## Quantum-defect tail of a donor with a central-cell correction

### Premises and conventions

An electron is bound to a singly charged donor at the origin. Its state is described by an s-type envelope $F(r)$ under these premises.

1. The band is isotropic and parabolic with effective mass $m^*$. Energies are measured from the band edge, and the bound level lies at $-E_b$ with $E_b>0$.
2. Outside a central cell of radius $r_c$ the potential energy is the screened Coulomb term $-e^2/(4\pi\varepsilon_0\varepsilon r)$, where $\varepsilon$ is the static relative permittivity and $e>0$ the elementary charge. Nothing is assumed about the interaction inside $r_c$.
3. The envelope is square integrable at large $r$ and does not vanish identically outside the central cell.
4. The central cell binds the electron more deeply than the Coulomb term alone would, so that $E_b>\mathrm{Ry}^*$, with the effective Bohr radius and Rydberg energy

$$a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad \mathrm{Ry}^*=\frac{\hbar^2}{2m^*a^{*2}} .$$

The effective quantum number $\nu$ is defined by

$$E_b=\frac{\mathrm{Ry}^*}{\nu^2},\qquad \nu=\sqrt{\frac{\mathrm{Ry}^*}{E_b}} .$$

Premise 4 then means $0<\nu<1$. The quantum defect of the level, counted from principal quantum number 1, is $1-\nu$.

### Step 1: the exterior equation

For an s state, $\nabla^2F=(rF)''/r$. With $u=rF$, the envelope equation for $r>r_c$ is

$$-\frac{\hbar^2}{2m^*}\frac{d^2u}{dr^2}-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}\,u=-E_b\,u .$$

Division by $-\mathrm{Ry}^*$ and the substitution $\rho=r/a^*$ give

$$\frac{d^2u}{d\rho^2}+\left(\frac{2}{\rho}-\frac{1}{\nu^2}\right)u=0 ,$$

because $e^2/(4\pi\varepsilon_0\varepsilon a^*)=2\,\mathrm{Ry}^*$. In the variable $z=2\rho/\nu=2r/(\nu a^*)$ this becomes

$$\frac{d^2u}{dz^2}+\left(\frac{\nu}{z}-\frac14\right)u=0. \tag{1}$$

### Step 2: a decaying solution

Put $u=z\,e^{-z/2}w(z)$. Differentiating twice and collecting terms turns (1) into

$$z\,w''+(2-z)\,w'-(1-\nu)\,w=0. \tag{2}$$

A solution is the Laplace integral

$$w(z)=\int_0^\infty e^{-zt}f(t)\,dt,\qquad f(t)=t^{-\nu}(1+t)^{\nu},$$

which converges at $t=0$ because $\nu<1$. To verify it, insert $w$ into (2). Each derivative with respect to $z$ brings down a factor $-t$, so the left-hand side is the integral of

$$\left[zt^2+zt-2t-(1-\nu)\right]f\,e^{-zt}.$$

Since $t(1+t)f=t^{1-\nu}(1+t)^{1+\nu}$ has the derivative $(1-\nu+2t)f$, this integrand equals

$$-\frac{d}{dt}\left[t(1+t)f(t)\,e^{-zt}\right].$$

The bracket vanishes at $t=0$ as $t^{1-\nu}$ and at $t\to\infty$ through the exponential. The integral is therefore zero, and (2) is satisfied.

Now substitute $s=zt$ and divide by the constant $\Gamma(1-\nu)$. The solution of (1) takes the form

$$u_1(z)=z^{\nu}e^{-z/2}g(z),\qquad g(z)=\frac{1}{\Gamma(1-\nu)}\int_0^\infty e^{-s}s^{-\nu}\left(1+\frac sz\right)^{\nu}ds. \tag{3}$$

### Step 3: bounds on the correction factor

For $x\ge0$ and $0<\nu<1$ the function $(1+x)^\nu$ is increasing and concave. It lies above 1 and below its tangent at $x=0$:

$$1\le(1+x)^\nu\le1+\nu x .$$

Set $x=s/z$ and integrate with the weight in (3). Since $\Gamma(2-\nu)/\Gamma(1-\nu)=1-\nu$,

$$1\le g(z)\le1+\frac{\nu(1-\nu)}{z}=1+\frac{\nu^2(1-\nu)}{2}\,\frac{a^*}{r}. \tag{4}$$

Thus $g=1+O(a^*/r)$ at fixed $\nu$. The third derivative of $(1+x)^\nu$ is positive, so Taylor's theorem also gives $(1+x)^\nu\ge1+\nu x-\tfrac12\nu(1-\nu)x^2$. Integrating this inequality yields

$$g(z)\ge1+\frac{\nu(1-\nu)}{z}-\frac{\nu(1-\nu)^2(2-\nu)}{2z^2}.$$

The two bounds agree through order $1/z$, which establishes the coefficient of $a^*/r$ in (4) as that of the asymptotic expansion.

### Step 4: the decaying solution is selected

By (3) and (4), $u_1$ is positive and tends to zero. Choose $z_0>4\nu$ in the exterior region. For $z>z_0$, equation (1) gives $u_1''>0$. A positive convex function that tends to zero is decreasing, so $u_1$ decreases there.

A second, linearly independent solution is

$$u_2(z)=u_1(z)\int_{z_0}^{z}\frac{dx}{u_1(x)^2},$$

since its Wronskian with $u_1$ is $u_1u_2'-u_1'u_2=1$. For $z>z_0+1$, keep the part of the integral from $z-1$ to $z$, where $u_1(x)\le u_1(z-1)$. With $G=1+\nu(1-\nu)/z_0$, the bounds (4) give

$$u_2(z)\ge\frac{u_1(z)}{u_1(z-1)^2}\ge\frac{z^{\nu}e^{-z/2}}{G^2z^{2\nu}e^{-(z-1)}}=\frac{e^{-1}}{G^2}\,z^{-\nu}e^{z/2}.$$

Hence $u_2$ grows without bound. The general exterior solution is $Au_1+Bu_2$, and square integrability of $u=rF$ requires $B=0$. Premise 3 requires $A\ne0$.

### Result

Dividing $u=Au_1$ by $r$ and absorbing constants into the amplitude gives, for $r>r_c$,

$$F(r)=C\,r^{\nu-1}\exp\!\left(-\frac{r}{\nu a^*}\right)g\!\left(\frac{2r}{\nu a^*}\right),\qquad g=1+\frac{\nu^2(1-\nu)}{2}\frac{a^*}{r}+O\!\left(\frac{a^{*2}}{r^2}\right). \tag{5}$$

The decay length $\ell=\nu a^*$ follows from the definitions of $\nu$ and $\mathrm{Ry}^*$:

$$\ell=a^*\sqrt{\frac{\mathrm{Ry}^*}{E_b}}=\frac{\hbar}{\sqrt{2m^*E_b}}. \tag{6}$$

For a given $m^*$, the binding energy therefore fixes the decay length, and $\varepsilon$ drops out of it. The permittivity enters the tail through $\nu$, which sets the power of $r$ and the factor $g$:

$$\nu=\frac{e^2}{4\pi\varepsilon_0\varepsilon\hbar}\sqrt{\frac{m^*}{2E_b}} .$$

The interaction inside the central cell affects the radial shape of the exterior envelope through $E_b$. The amplitude $C$ depends on the normalisation over all space, including the central cell, and is not determined by $E_b$ alone. It cancels in the ratio of the envelope at two exterior radii:

$$\frac{F(r_2)}{F(r_1)}=\left(\frac{r_2}{r_1}\right)^{\nu-1}e^{-(r_2-r_1)/\ell}\,\frac{g(2r_2/\ell)}{g(2r_1/\ell)}. \tag{7}$$

### Numerical illustration: antimony in silicon

The binding energy of the antimony donor is given as $E_b=$ 42.7 meV. The static dielectric constant of silicon is taken as 11.7, a compiled value for 300 K (Ioffe Institute), and is used here as the model's permittivity. The isotropic mass is an assumed parameter, $m^*=$ 0.3 $m_e$, with $m_e$ the free-electron mass. The central cell is assumed to end inside $r_1=$ 10 nm. The numbers below belong to this isotropic model.

The definitions and (6) give:

| Quantity | Value |
|---|---|
| Effective Bohr radius $a^*$ | 2.06 nm |
| Effective Rydberg energy $\mathrm{Ry}^*$ | 29.8 meV |
| Effective quantum number $\nu$ | 0.836 |
| Quantum defect $1-\nu$ | 0.164 |
| Decay length $\ell$ | 1.72 nm |

The condition $E_b>\mathrm{Ry}^*$ is met. At $r_1$ the integral in (3) gives $g=$ 1.01175, below the upper bound 1.01184 from (4).

Between $r_1$ and $r_2=$ 20 nm, equation (7) gives $F(r_2)/F(r_1)=$ 0.00269. A donor with the same $m^*$ and $\varepsilon$ but no central-cell correction has $\nu=1$ and $F\propto e^{-r/a^*}$, for which the ratio is 0.00786. In this model the deeper binding thus makes the envelope fall more steeply between the two radii, with a decay length of 1.72 nm in place of 2.06 nm.

The envelope with the central-cell correction lies below the one without it at every radius beyond $r_1$, and their ratio moves further from 1 as $r$ grows. Plotted on a logarithmic scale is $F(r)/F(r_1)$, from (7) for $E_b=$ 42.7 meV and from $e^{-(r-r_1)/a^*}$ for the uncorrected donor, both with $m^*=$ 0.3 $m_e$, $\varepsilon=$ 11.7 and $r_1=$ 10 nm.

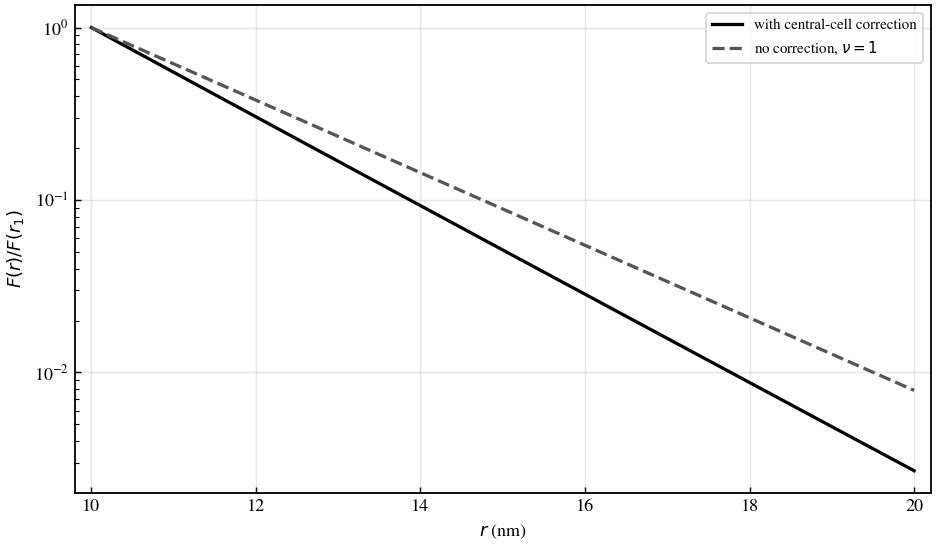

